Dear colleague,

Critical radii of oxide precipitates, taken at several oxygen contents, determine the oxide–silicon interface energy γ and, as far as your oxygen calibration allows, the supersaturation S_I of silicon self-interstitials.

The following data are made for the exercise and rounded as readings would be. Five oxygen-implanted silicon samples are annealed at 1000 °C (T = 1273 K). In each, r_c is the radius that separates shrinking precipitates from growing ones, and S_O is the supersaturation of dissolved oxygen.

S_O = 1.3:  r_c = 6.5 nm
S_O = 1.5:  r_c = 3.5 nm
S_O = 2.0:  r_c = 2.1 nm
S_O = 3.0:  r_c = 1.2 nm
S_O = 4.0:  r_c = 0.99 nm

Each radius has an independent relative standard error ε = 0.05. In addition, all radii share a calibration factor λ and all S_O a factor f, each defined as quoted over true value. The logarithms ln λ and ln f have zero mean and independent standard errors σ_λ = 0.03 and σ_f = 0.10.

My model is an unstrained oxide sphere, with γ independent of radius, in a dilute solution of oxygen and interstitials whose concentrations are uniform and fixed. The unknowns γ and S_I are common to all five samples. Each SiO₂ unit forms by

(1 + x) Si + 2 O → SiO₂ + x I,

where I is a self-interstitial. Absence of strain requires that the unit's volume V_ox equal the volume (1 + x)V_Si of the silicon it replaces. I assume V_ox = 0.045 nm³ and V_Si = 0.020 nm³, so x = 1.25; the inferred parameters belong to this model.

Let S_I be the interstitial concentration over its equilibrium value, and refer S_O to the oxygen solubility at a flat, unstrained oxide with S_I = 1. The reaction then costs no free energy at S_O = S_I = 1, and each chemical potential rises from there by kT ln S, with k Boltzmann's constant. Consuming two oxygen atoms and ejecting x interstitials therefore changes the free energy by −kT(u − b), where u = 2 ln S_O and b = x ln S_I. For a sphere of radius r,

ΔG = −(4πr³/3V_ox) kT(u − b) + 4πr²γ.

For u > b, setting dΔG/dr = 0 gives

r_c = 2γV_ox/[kT(2 ln S_O − x ln S_I)].

The second derivative there is −8πγ, so this is a maximum. Taking precipitates to evolve towards lower free energy, I identify it with your dividing radius. If S_I^x ≥ S_O², ΔG rises at every radius: there is no critical nucleus, and nucleation stops.

To invert, put y = 1/r_c and ℓ = 2γV_ox/(kT). Then

y = (u − b)/ℓ,

a straight line in u whose slope gives γ and whose zero gives S_I. I carry errors to first order. The error of y is εy, so the least-squares weights are w = (r_c/ε)², which I hold fixed. With sums over the samples, define

W = Σw,  ū = Σwu/W,  ȳ = Σwy/W,  D = Σw(u − ū)².

Minimising χ² = Σw[y − ȳ − m(u − ū)]² gives the slope m = Σw(u − ū)y/D, and hence ℓ = 1/m and b = ū − ℓȳ.

The data yield W = 2.45 × 10⁴ nm², D = 4380 nm², ū = 0.719 and ȳ = 0.233 nm⁻¹. Thus ℓ = 2.56 nm and b = 0.122, with χ² = 2.6 for three degrees of freedom. The parameters are

γ = ℓkT/(2V_ox) = 0.501 J/m²,
S_I = exp(b/x) = 1.10.

The fitted critical radius diverges at S_O = exp(b/2) = 1.06.

For the random errors, note that ȳ and m are linear in the five y, each of variance 1/w. Their variances are therefore 1/W and 1/D, and their covariance vanishes because Σw(u − ū) = 0. With d = ū − b = ℓȳ, the distance over which the line is extrapolated to its zero, small changes obey

δγ/γ = −ℓ δm,  δb = −ℓ δȳ + ℓd δm.

The standard errors and the correlation coefficient of γ and b follow:

σ_γ/γ = ℓ/√D = 0.039,
σ_b = ℓ√(1/W + d²/D) = 0.028,
ρ = −d/√(D/W + d²) = −0.82.

The correlation is negative because a larger γ and a larger S_I both enlarge r_c, so one can partly replace the other. From random errors alone, ln S_I = 0.097 ± 0.023, more than four standard errors above equilibrium.

The two calibrations act separately. Multiplying all radii by λ multiplies ℓ and γ by λ and leaves b unchanged. Multiplying all S_O by f shifts every u, and hence b, by 2 ln f: γ is unchanged, but the inferred S_I is multiplied by f^(2/x). Neither changes χ², so the quality of the fit cannot reveal them. Adding the independent errors in quadrature gives √(ℓ²/D + σ_λ²) for the relative error of γ and √(σ_b² + 4σ_f²)/x for the error of ln S_I:

γ = 0.501 ± 0.025 J/m²,
ln S_I = 0.10 ± 0.16.

The data are thus compatible with interstitials in equilibrium. Oxygen supersaturations overstated by 6.3 %, less than one standard error of their calibration, would account for the whole apparent excess.

The inverse critical radius y = 1/r_c is plotted against u = 2 ln S_O for the five samples at 1000 °C, with the fitted line and the same line shifted along u by ±2σ_f = ±0.20, one standard error of the oxygen calibration. The shift leaves the slope, and hence γ, unchanged, but moves the zero from its fitted position u = b = 0.122. The value u = 0, where the line would reach zero for S_I = 1, lies between the zeros of the two shifted lines.

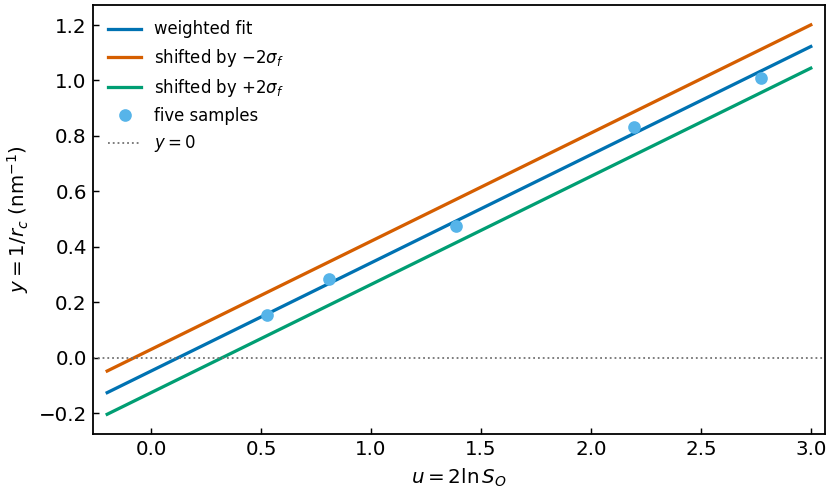

To bring the calibration error down to the random one, you would need σ_f = σ_b/2 = 0.014. Alternatively, take a reference series at the same temperature, with the same f and with S_I known to be 1. The shift 2 ln f cancels in the difference of the two fitted values of b, which leaves x ln S_I. If the two series are independent and equally precise, ln S_I then has the standard error √2 σ_b/x = 0.032.

With best regards